# Ballistic-to-diffusive crossover and spin transfer at a Co/Cu(001) interface

## 1. Premises and conventions

- The axis $z$ is normal to the interface. Co fills $-d<z<0$, Cu fills $z>0$. Spin $\sigma=\uparrow$ is the majority spin of Co.
- A pulse at $t=0$ excites mobile electrons in Co, with equal densities of both spins and isotropic directions.
- An excited electron of spin $\sigma$ keeps its speed $v_\sigma$. Collisions occur at random with constant rate $1/\tau_\sigma$. Each one makes the direction isotropic, independent of the past, and leaves the spin unchanged. No secondary electrons are excited.
- Model interface: it transmits every electron without deflection, and $v_\sigma,\tau_\sigma$ are the same on both sides. The free face of Co reflects electrons without spin flip.
- Charge is neutralised by a background flow with equal $\uparrow$ and $\downarrow$ parts. All other contributions to the magnetisation stay constant in time.
- Each $\uparrow$ electron counts as $+\mu_B$, each $\downarrow$ electron as $-\mu_B$. Orbital moments are left out of the model.

The index $\sigma$ is dropped in Sections 2 and 3, which treat one spin in a medium without boundaries.

## 2. Mean square displacement

**Velocity correlation.** Write $v_z=v\mu$, with $\mu$ the direction cosine. For isotropic directions $\mu$ is uniform on $[-1,1]$, so
$$\langle\mu\rangle=0,\qquad \langle\mu^2\rangle=\tfrac12\int_{-1}^{1}\mu^2\,d\mu=\tfrac13 .$$
Take two times separated by $s$.

- With probability $e^{-s/\tau}$ there is no collision between them. Then $v_z$ is unchanged and the mean product is $v^2/3$.
- Otherwise the later direction is independent of the earlier one, and the mean product is zero.

Hence
$$C(s)=\langle v_z(t')\,v_z(t'+s)\rangle=\frac{v^2}{3}\,e^{-s/\tau}.$$

**Integration.** Let $z(t)$ be the displacement since $t=0$. In the double time integral of the correlation, separation $s$ occurs with weight $t-s$ for each of the two time orders:
$$\langle z^2\rangle=2\int_0^t (t-s)\,C(s)\,ds .$$
Integration by parts gives
$$\int_0^t (t-s)e^{-s/\tau}ds=\tau t-\tau\int_0^t e^{-s/\tau}ds=\tau t-\tau^2\left(1-e^{-t/\tau}\right).$$
Therefore
$$\boxed{\langle z^2\rangle=\frac23\,v^2\tau^2\left[\frac t\tau-1+e^{-t/\tau}\right]}\tag{1}$$

**Limits.**

- $t\ll\tau$: the bracket tends to $t^2/(2\tau^2)$, so $\langle z^2\rangle\to v^2t^2/3$ (ballistic).
- $t\gg\tau$: the bracket tends to $t/\tau$, so $\langle z^2\rangle\to 2Dt$ with
$$D=\frac{v^2\tau}{3}\quad\text{(diffusive)}.$$

## 3. The running exponent

Define the walk dimension $d_w$ by the local power law $\langle z^2\rangle\propto t^{2/d_w}$:
$$d_w(t)=\frac{2}{d\ln\langle z^2\rangle/d\ln t}.$$
With $u=t/\tau$, equation (1) gives
$$\frac{d\ln\langle z^2\rangle}{d\ln t}=\frac{u\,(1-e^{-u})}{u-1+e^{-u}} .$$
Invert, and split the numerator as $u-(1-e^{-u})$:
$$d_w=2\left[\frac{1}{1-e^{-u}}-\frac1u\right].$$
Since $2/(1-e^{-u})=1+\coth(u/2)$,
$$\boxed{d_w=1+\mathcal L\!\left(\frac{t}{2\tau}\right),\qquad \mathcal L(x)=\coth x-\frac1x}\tag{2}$$

$\mathcal L$ is the Langevin function. It runs from 0 at $x\to0$ to 1 at $x\to\infty$, and
$$\mathcal L'(x)=\frac1{x^2}-\frac1{\sinh^2x}>0\quad\text{because } \sinh x>x\ \text{for } x>0 .$$
So $d_w$ rises monotonically from 1 to 2. At every finite $t>0$ the motion is superdiffusive in the sense $1<d_w<2$.

The midpoint $d_w=3/2$ requires $\mathcal L(t/2\tau)=1/2$, that is $t=$ 3.59 $\tau$. This time serves below as the crossover time.

## 4. Local spin balance

Let $f_\sigma(z,\mu,t)$ be the density of excited electrons per unit $\mu$, with
$$n_\sigma=\int_{-1}^1 f_\sigma\,d\mu,\qquad j_\sigma=\int_{-1}^1 v_\sigma\mu f_\sigma\,d\mu .$$
The collision premise gives the transport equation
$$\frac{\partial f_\sigma}{\partial t}+v_\sigma\mu\frac{\partial f_\sigma}{\partial z}=-\frac{f_\sigma-n_\sigma/2}{\tau_\sigma}.$$
Integrate over $\mu$. The right side becomes $-(n_\sigma-n_\sigma)/\tau_\sigma=0$, so
$$\frac{\partial n_\sigma}{\partial t}+\frac{\partial j_\sigma}{\partial z}=0 .$$
Subtract the two spins and multiply by $\mu_B$. The background flow cancels in the difference. With $M$ the magnetisation along the majority moment and $j_s=\mu_B(j_\uparrow-j_\downarrow)$,
$$\boxed{\frac{\partial M}{\partial t}=-\frac{\partial j_s}{\partial z}}\tag{3}$$

Integrate (3) over all $z$. The current vanishes at the free face of Co and far inside Cu, so the total spin moment is constant. Co can lose moment in this model only by passing it to Cu.

## 5. Moment passed through the interface

**Excitation profile.** Let the excited density of each spin rise linearly from the interface into Co:
$$n_\sigma(z,0)=-g\,z\quad(-d<z<0),\qquad n_\sigma(z,0)=0\quad(z>0).$$
Restrict times to $v_\sigma t\le d$. An electron that touches the free face must then travel at least $d$ to reach Cu, so the free face does not affect the number in Cu before or at $t=d/v_\sigma$.

**Counting.** An electron starting at depth $a=-z$ is in Cu at time $t$ if its displacement exceeds $a$. Depths beyond $v_\sigma t$ contribute nothing, so the integral over $a$ may run to infinity. The number per area in Cu is
$$N_\sigma=g\int_0^\infty a\,P(z_\sigma>a)\,da
=g\left\langle\int_0^{\max(z_\sigma,0)}a\,da\right\rangle
=\frac g2\left\langle \max(z_\sigma,0)^2\right\rangle .$$
Isotropy makes the displacement distribution even in $z_\sigma$, so positive displacements supply half of $\langle z_\sigma^2\rangle$:
$$N_\sigma=\frac g4\,\langle z_\sigma^2\rangle .\tag{4}$$

**Result.** The moment per area lost by Co and gained by Cu is
$$\boxed{S(t)=\frac{\mu_B\,g}{4}\left[\langle z_\uparrow^2\rangle-\langle z_\downarrow^2\rangle\right]}\tag{5}$$
with both averages from (1). Since Cu starts without excited electrons, $j_s(0,t)=dS/dt$. Differentiating (1),
$$j_s(0,t)=\frac{\mu_B\,g}{2}\left[D_\uparrow\left(1-e^{-t/\tau_\uparrow}\right)-D_\downarrow\left(1-e^{-t/\tau_\downarrow}\right)\right].\tag{6}$$

**Sign.** Each term in the bracket of (6) has the form
$$D\left(1-e^{-t/\tau}\right)=\frac{v^2}{3}\int_0^t e^{-s/\tau}ds ,$$
which increases with $v$ and with $\tau$. Thus for equal speeds and $\tau_\uparrow>\tau_\downarrow$, that is $v\tau_\uparrow>v\tau_\downarrow$, the current is positive at every $t>0$ in the permitted range: Co demagnetises.

Unequal mean free paths are sufficient at equal speeds, but not necessary in general. For a common $\lambda=v_\sigma\tau_\sigma$ the same term equals $\tfrac13 v_\sigma\lambda(1-e^{-v_\sigma t/\lambda})$, which still increases with $v_\sigma$.

**Limits at equal speeds.** Expanding (1) to third order in $t$, the ballistic terms cancel in (5):
$$S\to\frac{\mu_B\,g\,v^2t^3}{36}\left(\frac1{\tau_\downarrow}-\frac1{\tau_\uparrow}\right)\quad(t\ll\tau_\uparrow,\tau_\downarrow).$$
Purely ballistic flow thus transfers no net spin here; the transfer starts with the difference in collision rates. In the diffusive limit
$$S\to\tfrac12\,\mu_B\,g\,(D_\uparrow-D_\downarrow)\,t\quad(t\gg\tau_\uparrow,\tau_\downarrow,\ vt\le d).\tag{7}$$

## 6. Illustration: a model Co/Cu(001) interface

All parameters are assumed and define a model:

- common speed $v=$ 1 nm/fs;
- lifetimes $\tau_\uparrow=$ 20 fs and $\tau_\downarrow=$ 5 fs;
- Co thickness $d=$ 40 nm;
- excited density at the free face, per spin, $n_f=$ 1 nm$^{-3}$, so $g=n_f/d=$ 0.0250 nm$^{-4}$;
- observation time $t=$ 30 fs.

The flight distance $vt=$ 30.0 nm is below $d$, as Section 5 requires. Equations (1) and (2) give:

| Quantity | $\uparrow$ | $\downarrow$ |
|---|---|---|
| $D$ (nm²/fs) | 6.67 | 1.67 |
| $\langle z^2\rangle^{1/2}$ (nm) | 13.9 | 9.13 |
| $d_w$ | 1.24 | 1.67 |
| crossover time (fs) | 71.9 | 18.0 |

The observation time lies between the two crossover times: majority electrons are still on the ballistic side, minority electrons already on the diffusive side.

From (4), 1.21 majority and 0.521 minority electrons per nm² are in Cu. Equation (5) then gives
$$S=\ 0.684\ \mu_B\,\text{nm}^{-2}.$$
Averaged over the film, the magnetisation of Co has fallen by $S/d=$ 159 A/m, and Cu holds the same moment $S$ per area. The interface current (6) at this time is 0.0440 $\mu_B$ nm$^{-2}$ fs$^{-1}$.

The diffusive law (7), applied at the same time, would give 1.88 $\mu_B$ nm$^{-2}$. It overestimates the transfer in this model by a factor of 2.74, because it omits the ballistic start contained in (1).

The full transfer (5) starts with zero slope and stays below the straight line of the diffusive law (7) over the whole permitted range, up to $t=d/v=$ 40.0 fs. Both are plotted against time for fixed $v=$ 1 nm/fs, $\tau_\uparrow=$ 20 fs, $\tau_\downarrow=$ 5 fs and $g=$ 0.0250 nm$^{-4}$, with the observation time marked.

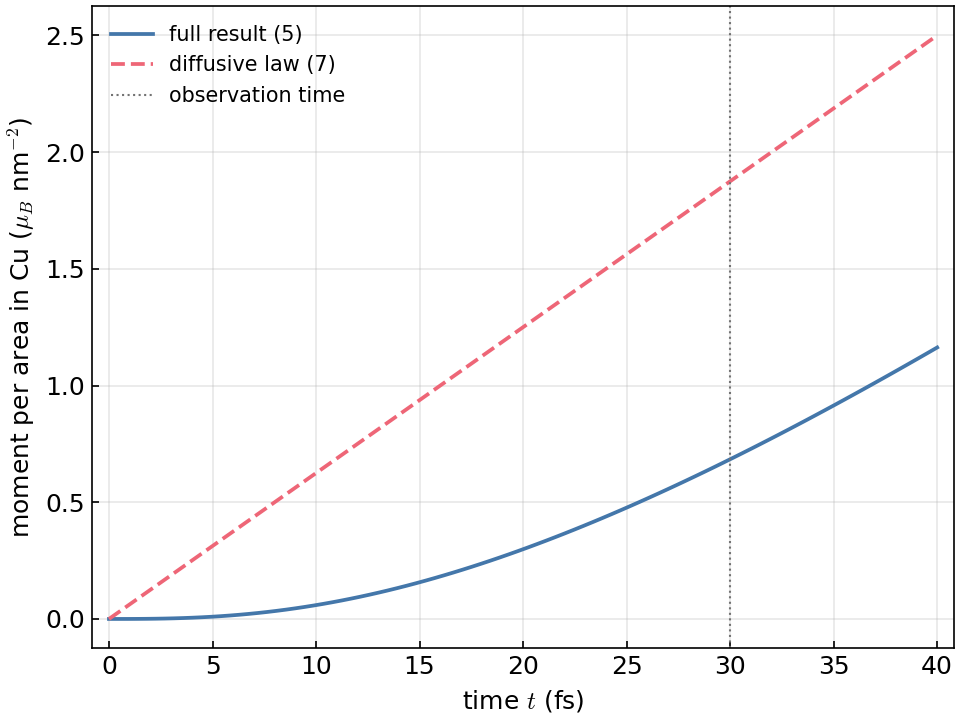

